Limits and scaling of the two-to-one Curie–Weiss slope ratio

1. Model and conventions

A uniaxial ferroelectric has a uniform polarisation P along its polar axis: one domain, no fluctuations. E is the internal field along that axis, and τ = T − T₀. In SI units the free energy per volume is

G = G₀(T) + aτP²/2 + bP⁴/4 − EP,  (1)

with constants a, b > 0. Unless stated otherwise, the state is the global minimum of G. For E > 0 it lies at P > 0, since G(P) − G(−P) = −2EP. Zero field means E → 0⁺.

The susceptibility χ = ∂P/∂E is isothermal and includes ε₀, so χ/ε₀ is a pure number. The condition ∂G/∂P = 0 and its derivative give

E = aτP + bP³,  1/χ = aτ + 3bP².  (2)

The slope is σ = ∂(1/χ)/∂T at fixed E. The slope ratio R is σ at T₀ − |τ| divided by σ at T₀ + |τ|.

2. Dimensional analysis

Three quantities control (2): aτ, b and E. Their units are built from two independent ones, V/m and C/m², so one dimensionless group remains. Define

P* = (a|τ|/b)^(1/2),  E* = (a|τ|)^(3/2)/b^(1/2),  τ_E = (bE²)^(1/3)/a.

The group is h = E/E* = (τ_E/|τ|)^(3/2). With p = P/P* and s the sign of τ, (2) becomes

h = sp + p³,  1/χ = a|τ|f,  f = s + 3p².  (3)

At fixed E, (2) gives ∂P/∂T = −aPχ. Hence σ = a − 6abP²χ, or

σ = a(2s/f − 1).  (4)

R is therefore a function of h alone. Raising E is equivalent to approaching T₀.

3. Zero field

Above T₀ the minimum is p = 0, with f = 1. Below T₀ it is p = 1, with f = 2. Thus

τ > 0:  P = 0,  1/χ = a(T − T₀),
τ < 0:  P_s² = a(T₀ − T)/b,  1/χ = 2a(T₀ − T).  (5)

The slopes are a and −2a, so R = −2 for any a and b.

The 2 comes from the power of the stabilising term. Replace bP⁴/4 by b|P|ⁿ/n with n > 2. Below T₀ the minimum obeys bPⁿ⁻² = a|τ|, so 1/χ = −a|τ| + (n − 1)a|τ| and R = −(n − 2).

4. The field parameter h

Weak field, h ≪ 1. Above T₀, iteration of p = h − p³ gives

p = h − h³ + …,  f = 1 + 3h² + …

Below T₀ put p = 1 + η. Then h = 2η + 3η² + η³, and

p = 1 + h/2 − 3h²/8 + …,  f = 2 + 3h − 3h²/2 + …

By (4), σ = a(1 − 6h² + …) above and σ = −2a(1 − 3h/4 + 3h²/2 + …) below. Dividing,

R = −2(1 − 3h/4 + 15h²/2 + …).  (6)

The linear correction comes from the polar side.

Strong field, h ≫ 1. Put p = h^(1/3)(1 + η) in (3). To first order η = −(s/3)h^(−2/3), so f = 3h^(2/3) − s + … and

1/χ = 3(bE²)^(1/3) − aτ + …

At T₀ the susceptibility is finite, P = (E/b)^(1/3), and 1/χ passes smoothly with slope −a. Equation (4) gives σ = −a[1 − (2s/3)h^(−2/3) + …], so

R = 1 + (4/3)h^(−2/3) + …  (7)

The limits do not commute: taking E → 0 first gives R = −2, while taking τ → 0 first gives R = +1.

Crossover. By (4), σ vanishes at s = 1, f = 2, that is at p² = 1/3 and h = 4/(3√3). This is the maximum of χ(T):

τ_m = 3(bE²/16)^(1/3)/a,  χ_max = 1/(2aτ_m).  (8)

The peak shifts as E^(2/3), and its height falls as E^(−2/3). The slope below T₀ stays negative, so R changes sign through a pole at |τ| = τ_m.

Reversed field. Below T₀, follow the local minimum with p > 0 into h < 0. It ends where f = 0, at p = 1/√3 and |h| = h_s = 2/(3√3). The field for uniform switching is therefore

E_s = 2E*/(3√3) ∝ |τ|^(3/2).

Near the end point put p = 1/√3 + η. Then h_s − |h| ≈ √3 η² and f ≈ 2√3 η, so χ diverges as (E_s − |E|)^(−1/2).

5. The sixth-order parameter u

Add cP⁶/6 to (1), with c > 0. This brings a second group,

u = |τ|/τ₆,  τ₆ = b²/(ac).

Take E = 0. Above T₀, P = 0 and the slope remains a. Below T₀, bP² + cP⁴ = a|τ|. With w = (1 + 4u)^(1/2),

P_s² = (b/2c)(w − 1),
1/χ = 2bP_s² + 4cP_s⁴ = (b²/c)(w² − w).

Since dw/du = 2/w, differentiation gives

R = −4 + 2/(1 + 4u)^(1/2).  (9)

For u ≪ 1:  P_s² = (a|τ|/b)(1 − u + …),  R = −2(1 + 2u + …).

For u ≫ 1:  P_s² = (a|τ|/c)^(1/2)[1 − 1/(2√u) + …],  R = −4 + 1/√u + …

The large-u limit is the case n = 6 of section 3, with P_s ∝ |τ|^(1/4). The crossover, defined by the midpoint R = −3, lies at u = 3/4. As b → 0 the quartic regime shrinks as b².

6. The thermal parameter g

Return to c = 0 and E → 0⁺, and let G₀ have a constant heat capacity C₀ per volume. The entropy per volume is S = −dG₀/dT − aP²/2. At fixed S, C₀ dT/T = aP dP. Inserting this in dE = dP/χ + aP dT gives the adiabatic susceptibility χ_S:

1/χ_S = 1/χ + a²TP²/C₀.

Above T₀ the added term vanishes. Below T₀, (5) gives 1/χ_S = 2a|τ|[1 + a²T/(2bC₀)]. As τ → 0 the adiabatic slope ratio becomes

R_S = −2(1 + g),  g = a²T₀/(2bC₀).  (10)

Below T₀ the minimum of (1) is G₀ − a²τ²/(4b), so the heat capacity jumps at T₀ by ΔC = a²T₀/(2b). Hence g = ΔC/C₀.

For g ≪ 1, R_S tends to −2 with relative correction g. For g ≫ 1 it approaches −a²T₀/(bC₀) with relative correction 1/g. The two terms of (10) are equal at g = 1. Unlike the correction in u, this one persists as τ → 0.

7. The window for R = −2

With both E and c present, the isothermal steps of section 2 give

h = sp + p³ + up⁵,
σ/a = 1 − (6p² + 20up⁴)/(s + 3p² + 5up⁴).  (11)

By Descartes' rule of signs there is one positive root p for h > 0. To first order the corrections in (6) and (9) add:

R ≈ −2(1 − 3h/4 + 2u).

Requiring each correction term to stay below a small tolerance δ gives

τ_E[3/(4δ)]^(2/3) < |τ| < δτ₆/2.  (12)

The field sets the inner edge, and the sixth-order term sets the outer edge. The edges meet at the field

E_δ = (√2/3)δ^(5/2)(b⁵/c³)^(1/2).

8. Numbers

A model uniaxial ferroelectric stands in for Sn₂P₂S₆. The results are the model's, and all five parameters are assumed:

T₀ = 337 K
a = 1.5 × 10⁶ V m/(C K)
b = 10⁹ V m⁵/C³
c = 2 × 10¹⁰ V m⁹/C⁵
C₀ = 2 × 10⁶ J/(m³ K)

Quartic model at zero field. The Curie constant is 1/(ε₀a) = 7.53 × 10⁴ K. The slopes of ε₀/χ are 1.33 × 10⁻⁵ K⁻¹ above T₀ and −2.66 × 10⁻⁵ K⁻¹ below. At |τ| = 1 K, χ/ε₀ is 7.53 × 10⁴ above and 3.76 × 10⁴ below. On the polar side at that distance, P_s = 0.0387 C/m² and E_s = 2.24 × 10⁴ V/m.

The thermal parameter is g = 0.190, so R_S = −2.38.

Crossovers. In a field E = 100 V/m, τ_E = 0.0144 K. By (8) the peak lies 0.0171 K above T₀, with χ_max/ε₀ = 2.20 × 10⁶. The sixth-order scale is τ₆ = 33.3 K, and (9) reaches −3 at |τ| = 25 K.

Window. For δ = 0.02 and the same field, (12) runs from 0.161 K to 0.333 K. It closes at E_δ = 298 V/m.

Solving (11) on both sides of T₀ at E = 100 V/m gives:

|τ| = 0.001 K:  h = 54.4,  u = 3.00 × 10⁻⁵,  R = 1.10
|τ| = 0.01 K:  h = 1.72,  u = 3.00 × 10⁻⁴,  R = 3.09
|τ| = 0.05 K:  h = 0.154,  u = 0.00150,  R = −2.10
|τ| = 0.25 K:  h = 0.0138,  u = 0.00750,  R = −2.01
|τ| = 25 K:  h = 1.38 × 10⁻⁵,  u = 0.750,  R = −3.00
|τ| = 100 K:  h = 1.72 × 10⁻⁶,  u = 3,  R = −3.45

The first row follows the strong-field law (7) to within one per cent. The second and third rows bracket τ_m, and R changes sign between them. The fourth lies inside the window, where R differs from −2 by less than the fraction δ. The last two follow the zero-field law (9) to within one per cent.

The distance |τ| is varied in the plot at fixed E = 100 V/m, to compare R from (11) with the weak-field series (6) and the zero-field law (9). The vertical lines mark the window (12) for δ = 0.02, where R stays close to −2. Well inside the inner edge the field pulls R down as |τ| approaches the pole at τ_m, and beyond the outer edge the sixth-order term lowers it along (9).

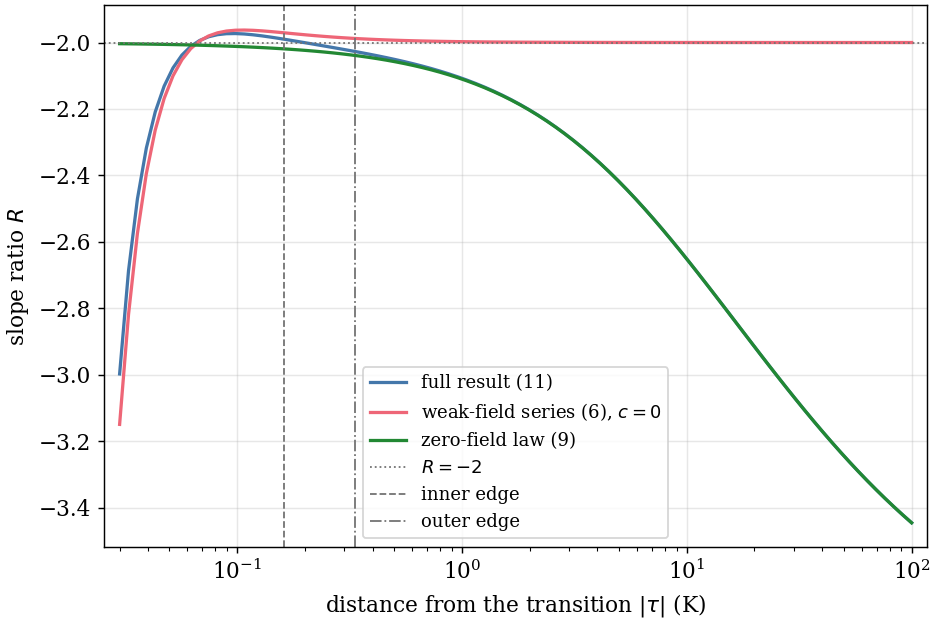

